\section*{Zero-point energy and frequency spread of a methane model from three state counts}

\subsection*{Model, data and task}

We model CH$_4$ as a nonlinear molecule of five atoms whose $s=3\cdot 5-6=9$ vibrations are independent harmonic oscillators with quanta $\varepsilon_i=h\nu_i$. Rotation is left out. The energy $E$ is measured from the vibrational ground level, and $U=E+E_z$ from the potential minimum. The zero-point energy, the moments of the quanta and their geometric mean are
\begin{equation}
E_z=\frac12\sum_i\varepsilon_i,\qquad
S_n=\sum_i\varepsilon_i^n=s\langle\varepsilon^n\rangle,\qquad
\varepsilon_g=\Big(\prod_i\varepsilon_i\Big)^{1/s}.
\end{equation}
The C--H dissociation energy, measured from the ground level, has the assumed value $D_0=4.5$~eV. All numerical results belong to this model.

The number of states at or below $E$ is a staircase function. Its smooth part $N(E)$, defined in the next section, gives the density of states $\rho=dN/dE$. If the energy is distributed statistically over the vibrations and the transition state is not recrossed, RRKM theory gives the dissociation rate constant $k=N^\ddagger/(h\rho)$, where $N^\ddagger$ counts the open channels at the transition state. Each open channel therefore contributes $1/(h\rho)$.

Suppose that a calculation reports the following smooth counts and withholds the frequencies. The values were made for this exercise and rounded to three figures.

\begin{center}
\begin{tabular}{cccc}
\hline
$j$ & $E_j$ (eV) & $N_j$ & rounding step $\eta_j$\\
\hline
1 & $1.50$ & $5020$ & $10$\\
2 & $3.00$ & $3.35 \times 10^{5}$ & $1000$\\
3 & $4.50$ & $5.64 \times 10^{6}$ & $10000$\\
\hline
\end{tabular}
\end{center}

The task is to infer $\varepsilon_g$, $E_z$ and the spread of the quanta, to obtain the Whitten--Rabinovitch correction and the density of states at $D_0$, and to attach an uncertainty to each.

\subsection*{The smooth count}

Let $b$ be a Laplace variable conjugate to $U$. Summing $e^{-b\varepsilon_i(n+1/2)}$ over $n\ge0$ for each oscillator gives the partition function
\begin{equation}
Q(b)=\prod_{i=1}^{s}\frac{1}{2\sinh(b\varepsilon_i/2)} .
\end{equation}
A state at $U_n$ adds a unit step to the staircase, and the Laplace transform of that step is $e^{-bU_n}/b$. The staircase is thus the inverse transform of $Q(b)/b$. The poles lie at $b=0$ and at $b=2\pi\mathrm{i}m/\varepsilon_i$ with nonzero integer $m$. The latter contribute terms that oscillate with $U$. We define the smooth count as the contribution of the origin:
\begin{equation}
N(E)=\operatorname*{Res}_{b=0}\frac{e^{bU}Q(b)}{b}.
\label{eq:res}
\end{equation}

To evaluate it, apply $\ln(x/\sinh x)=-x^2/6+x^4/180-\dots$ to each factor with $x=b\varepsilon_i/2$, add the logarithms and exponentiate:
\begin{equation}
Q(b)=\frac{1}{(b\varepsilon_g)^s}\left[1-\frac{S_2}{24}b^2+\left(\frac{S_2^2}{1152}+\frac{S_4}{2880}\right)b^4-\dots\right].
\end{equation}
The residue of $e^{bU}/b^{n+1}$ is $U^n/n!$ for $n\ge0$ and zero for $n<0$. Term by term,
\begin{equation}
N=\frac{U^s}{s!\,\varepsilon_g^s}\left[1-\frac{s(s-1)S_2}{24U^2}
+\frac{s(s-1)(s-2)(s-3)}{U^4}\left(\frac{S_2^2}{1152}+\frac{S_4}{2880}\right)-\dots\right].
\label{eq:smooth}
\end{equation}
This is a polynomial in $U$; for $s=9$ the bracket ends with the term in $U^{-8}$. The prefactor is the Marcus--Rice count,
\begin{equation}
N_{\mathrm{MR}}=\frac{(E+E_z)^s}{s!\prod_i h\nu_i}.
\end{equation}
Because $x/\sinh x$ is even, the bracket has no term in $1/U$. Its first correction is negative, so the Marcus--Rice count approaches the smooth count from above as $U$ grows.

\subsection*{Origin of the Whitten--Rabinovitch correction}

The Whitten--Rabinovitch form absorbs the bracket into an energy-dependent fraction $a$ of the zero-point energy:
\begin{equation}
N=\left(\frac{W}{C}\right)^s,\qquad W=E+aE_z,\qquad C=(s!)^{1/s}\varepsilon_g .
\label{eq:wr}
\end{equation}
Thus $W$ is $U$ times the $s$th root of the bracket. Introduce
\begin{equation}
K=\frac{(s-1)S_2}{24},\qquad r=\frac{S_4}{S_2^2},
\end{equation}
and take $K/U^2\ll1$ as the premise of the expansion. The binomial series $(1+\xi)^{1/s}=1+\xi/s-(s-1)\xi^2/(2s^2)+\dots$ gives, to second order in $K/U^2$,
\begin{equation}
W=U-\frac{K}{U}-\frac{\lambda K^2}{U^3},
\label{eq:W}
\end{equation}
with
\begin{equation}
\lambda=\frac{3s-5}{2(s-1)}-\mu r,\qquad \mu=\frac{(s-2)(s-3)}{5(s-1)} .
\end{equation}

Now $U-W=(1-a)E_z$. Dividing Eq.~\eqref{eq:W} by $E_z=s\langle\varepsilon\rangle/2$ yields
\begin{equation}
1-a=\beta w,\qquad
\beta=\frac{6K}{E_z^2}=\frac{s-1}{s}\,\frac{\langle\nu^2\rangle}{\langle\nu\rangle^2},
\label{eq:beta}
\end{equation}
\begin{equation}
w=\frac{1}{6(1+E/E_z)}+\frac{\lambda\beta}{36(1+E/E_z)^3}.
\label{eq:w}
\end{equation}
The correction therefore originates in the $x^2$ term of $x/\sinh x$. At leading order the frequencies enter through the factor $\beta$ and the scale $E_z$, and $w\to1/[6(1+E/E_z)]$ is the same function for every set of oscillators. The parameter $\beta$ measures the spread: if $v$ is the standard deviation of the $s$ quanta divided by their mean, then
\begin{equation}
v^2=\frac{s\beta}{s-1}-1 .
\label{eq:v}
\end{equation}

\subsection*{Inverting the data}

Take the roots $y_j=N_j^{1/s}$, so that $Cy_j=W_j$. A Marcus--Rice count would make $y$ a straight line in $E$, with slope $1/C$ and a zero at $E=-E_z$. The information on $K$ lies in the departure from that line.

\paragraph{First order.} Drop the last term of Eq.~\eqref{eq:W}. The energies are equally spaced by $\Delta=D_0/3$, so $U_j=V+(j-2)\Delta$ with $V=E_2+E_z$. The three conditions read
\begin{equation}
Cy_jU_j=U_j^2-K .
\label{eq:three}
\end{equation}
Define $d=y_3-y_1$, $p=y_3+y_1$ and $q=y_3-2y_2+y_1$. The first and second differences of Eq.~\eqref{eq:three} eliminate $K$:
\begin{equation}
C(Vd+\Delta p)=4\Delta\cdot V,\qquad C(Vq+\Delta d)=2\Delta^2 .
\end{equation}
Their ratio gives $2qV^2+\Delta dV-\Delta^2p=0$. The root that stays finite for a straight line, $q\to0$, leads to
\begin{equation}
V=\frac{2\Delta p}{d+\sqrt{d^2+8qp}},\qquad
C=\frac{2\Delta^2}{Vq+\Delta d},\qquad
K=V(V-Cy_2).
\end{equation}
The data give $d=3.0478$, $p=8.2027$ and $q=-0.01829$. Hence $E_z=1.177$~eV, $K=0.258$~eV$^2$ and $\beta=1.119$, with $K/V^2=0.015$. The other root has $K/V^2=0.94$ and is rejected because it violates the premise of the expansion.

\paragraph{Second order.} Three counts cannot fix a fourth parameter, so we assume $r=1/s$, its value for equal quanta and its lower bound by the Cauchy--Schwarz inequality. Then $\lambda=1.258$. The effect of this assumption is derived below.

Collect the unknowns in $\theta=(\ln C,\ln E_z,\ln K)^{\mathsf T}$. Differentiating $\ln N=s\ln(W/C)$ gives row $j$ of the Jacobian $J=\partial\ln N/\partial\theta$:
\begin{equation}
J_j=s\left(-1,\;\; \frac{E_zW_j'}{W_j},\;\; -\frac{K/U_j+2\lambda K^2/U_j^3}{W_j}\right),
\label{eq:J}
\end{equation}
where
\begin{equation}
W'=\frac{dW}{dE}=1+\frac{K}{U^2}+\frac{3\lambda K^2}{U^4}.
\end{equation}
A Newton step adds to $\theta$ the product of $J^{-1}$ and the residual vector with components $\ln N_j-s\ln(W_j/C)$. Starting from the first-order solution, three steps reproduce the data to better than one part in a million. They give
\begin{equation}
C=1.0002\ \mathrm{eV},\qquad E_z=1.167\ \mathrm{eV},\qquad
K=0.228\ \mathrm{eV}^2,\qquad \beta=1.005.
\end{equation}

At $E=D_0$, Eq.~\eqref{eq:w} gives $w=0.0346$, of which the leading term supplies $0.0343$. Equation~\eqref{eq:beta} then gives $a=0.9652$. The Marcus--Rice count exceeds the smooth count there by $(U/W)^s-1=6.7$\,\%. Differentiating Eq.~\eqref{eq:wr} gives the density of states,
\begin{equation}
\rho=\frac{sNW'}{W},
\label{eq:rho}
\end{equation}
which is $9.088 \times 10^{6}$ states per eV at $D_0$. Each open channel contributes $2.66 \times 10^{7}$~s$^{-1}$ to the rate constant at this energy.

\subsection*{How errors in the data carry through}

Let $e_j=\delta N_j/N_j$ be the relative errors of the counts. We treat the rounding errors as independent and uniform over one step. A uniform distribution of width $\eta_j$ has variance $\eta_j^2/12$, so the standard deviation of $e_j$ is $\sigma_j=\eta_j/(\sqrt{12}\,N_j)$. The three values are $0.058$\,\%, $0.086$\,\% and $0.051$\,\%.

The fit passes through all three data. To first order in the errors, therefore,
\begin{equation}
\delta\theta=J^{-1}e,\qquad
\delta\ln\varepsilon_g=\delta\ln C,\qquad
\delta\ln\beta=\delta\ln K-2\,\delta\ln E_z .
\label{eq:prop}
\end{equation}
At $D_0$ the relation $W=Cy_3$ gives $\delta\ln W=\delta\ln C+e_3/s$. Inserting this in $a=(W-D_0)/E_z$ and in Eq.~\eqref{eq:rho} yields
\begin{equation}
\delta a=\frac{W}{E_z}\left(\delta\ln C+\frac{e_3}{s}\right)-a\,\delta\ln E_z ,
\end{equation}
\begin{equation}
\delta\ln\rho=\left(1-\frac1s\right)e_3-\delta\ln C+\frac{\delta W'}{W'},
\end{equation}
with
\begin{equation}
\delta W'=\left(\frac{K}{U^2}+\frac{6\lambda K^2}{U^4}\right)\delta\ln K
-\left(\frac{2K}{U^3}+\frac{12\lambda K^2}{U^5}\right)E_z\,\delta\ln E_z .
\end{equation}
Each inferred quantity $X$ thus has an error $\delta X=\sum_jT_je_j$ and a standard uncertainty $\sigma_X=(\sum_jT_j^2\sigma_j^2)^{1/2}$. At the fitted parameters the coefficients are as follows.

\begin{center}
\begin{tabular}{lrrrr}
\hline
$X$ & $T_1$ & $T_2$ & $T_3$ & $\sigma_X$\\
\hline
$\ln\varepsilon_g$ & $-0.15$ & $0.80$ & $-0.75$ & $7.9 \times 10^{-4}$\\
$\ln E_z$ & $-1.26$ & $5.58$ & $-4.31$ & $0.0053$\\
$\ln\beta$ & $-12.87$ & $39.61$ & $-26.75$ & $0.038$\\
$a(D_0)$ & $0.49$ & $-1.55$ & $1.06$ & $0.0015$\\
$\ln\rho(D_0)$ & $0.04$ & $-0.44$ & $1.39$ & $8.1 \times 10^{-4}$\\
\hline
\end{tabular}
\end{center}

The first column of $J$ is constant, so an error factor common to all three counts is absorbed by $C$. It leaves $E_z$, $\beta$ and $a$ unchanged, and their coefficients sum to zero.

The large coefficients of $\beta$ follow from the way $K$ enters the data. In the first-order model the second difference and its error are
\begin{equation}
q=-\frac{2\Delta^2K}{C\,U_1U_2U_3},\qquad
\frac{\delta q}{q}=\frac{y_1e_1-2y_2e_2+y_3e_3}{sq}.
\end{equation}
The parameter $K$ is proportional to a small difference of much larger numbers, and an error in the middle count is magnified in $q$ by $2y_2/(s|q|)=50$. The same data therefore fix $\rho(D_0)$, and with it the rate per channel, to $0.081$\,\%, while leaving $\beta$ uncertain by $3.8$\,\%. For the spread, Eq.~\eqref{eq:v} gives $\sigma_v=s\sigma_\beta/[2(s-1)v]$.

\subsection*{Errors from the truncated formula}

Going from first to second order lowered $\beta$ by $3.0$ standard uncertainties. At this data precision the second-order term has to be kept.

The assumption on $r$ is tested with the same Jacobian. A change $\delta r$ raises the modelled $\ln N_j$ by $t_j\,\delta r$, and the fitted parameters must cancel that change:
\begin{equation}
t_j=\frac{s\mu K^2}{U_j^3W_j},\qquad \delta\theta=-J^{-1}t\,\delta r .
\end{equation}
This gives $\delta\ln\beta=0.077\,\delta r$. To bound $r$ from above, use $S_4\le\varepsilon_{\max}^2S_2$ and Samuelson's inequality, $\varepsilon_{\max}\le\langle\varepsilon\rangle(1+v\sqrt{s-1})$. With $S_2=s\langle\varepsilon\rangle^2(1+v^2)$,
\begin{equation}
\frac1s\le r\le\frac{(1+v\sqrt{s-1})^2}{s(1+v^2)} .
\end{equation}
At the fitted spread the upper bound is $0.40$. Over this interval the linearised shift of $\beta$ reaches $2.2$\,\%, which is less than its standard uncertainty from rounding.

\subsection*{Comparison with the generating model}

The data were generated from the full polynomial of Eq.~\eqref{eq:res} with assumed quanta: four of $370$~meV for the stretches, and two of $190$~meV and three of $160$~meV for the bends. Counting the states of these oscillators one by one up to $E=4.505$~eV gives $5.681 \times 10^{6}$, within one percent of the smooth count $5.685 \times 10^{6}$ at that energy.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Inferred & Generating model\\
\hline
$\varepsilon_g$ (meV) & $241.17\pm0.19$ & $241.28$\\
$E_z$ (eV) & $1.167\pm0.006$ & $1.170$\\
$\beta$ & $1.005\pm0.038$ & $1.018$\\
$v$ & $0.36\pm0.06$ & $0.38$\\
$a(D_0)$ & $0.9652\pm0.0015$ & $0.9647$\\
\hline
\end{tabular}
\end{center}

Each inferred value lies within one standard uncertainty of the generating value. With the quanta known, Eq.~\eqref{eq:prop} also separates the error of $\beta$ into its sources. The actual rounding errors contribute $-2.0$\,\%. The terms omitted from Eq.~\eqref{eq:W} and the assumed $r$ together contribute $0.7$\,\%, so rounding is the larger source of error in the second-order inversion.

Compared with the full smooth count of the generating quanta, the Marcus--Rice count and the counts from Eq.~\eqref{eq:W} at first and second order are all too high, by a relative excess that falls with $E$. The figure shows this excess, with $C$, $E_z$, $K$ and $r$ fixed at their generating values, and marks the rounding uncertainties $\sigma_j$ at the three energies $E_j$. The first-order excess is 1.3\,\% at $E_1$, far above $\sigma_1=0.058$\,\%, whereas the second-order excess is of the same order as $\sigma_1$ there and lies well below $\sigma_2$ and $\sigma_3$ at the other two energies.

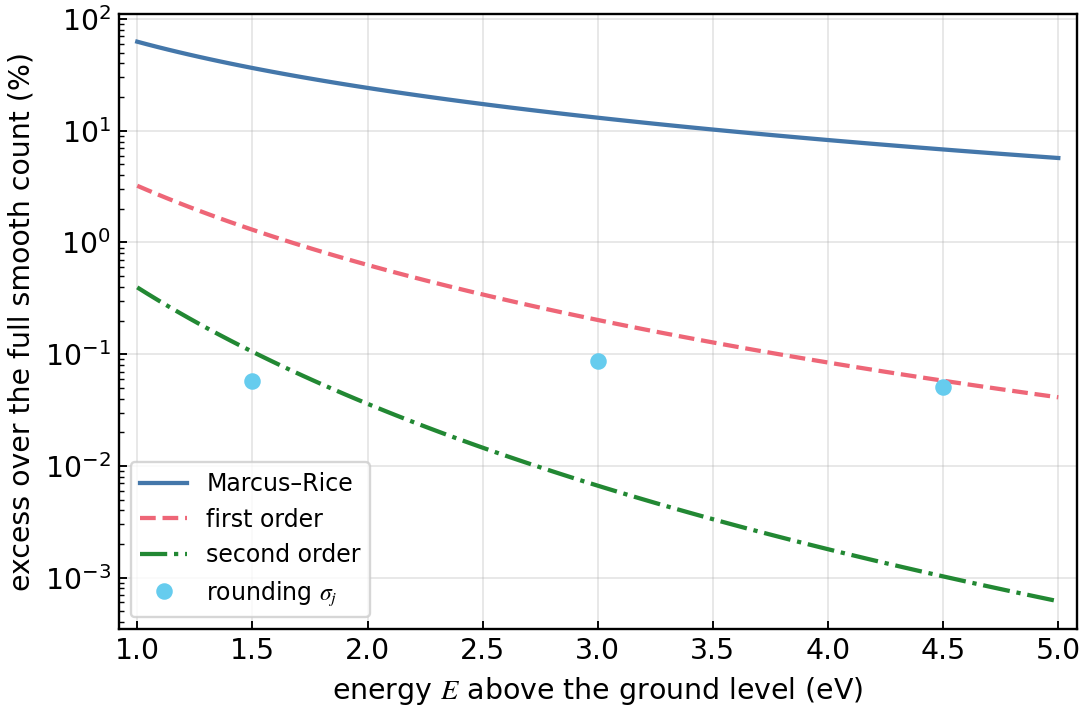

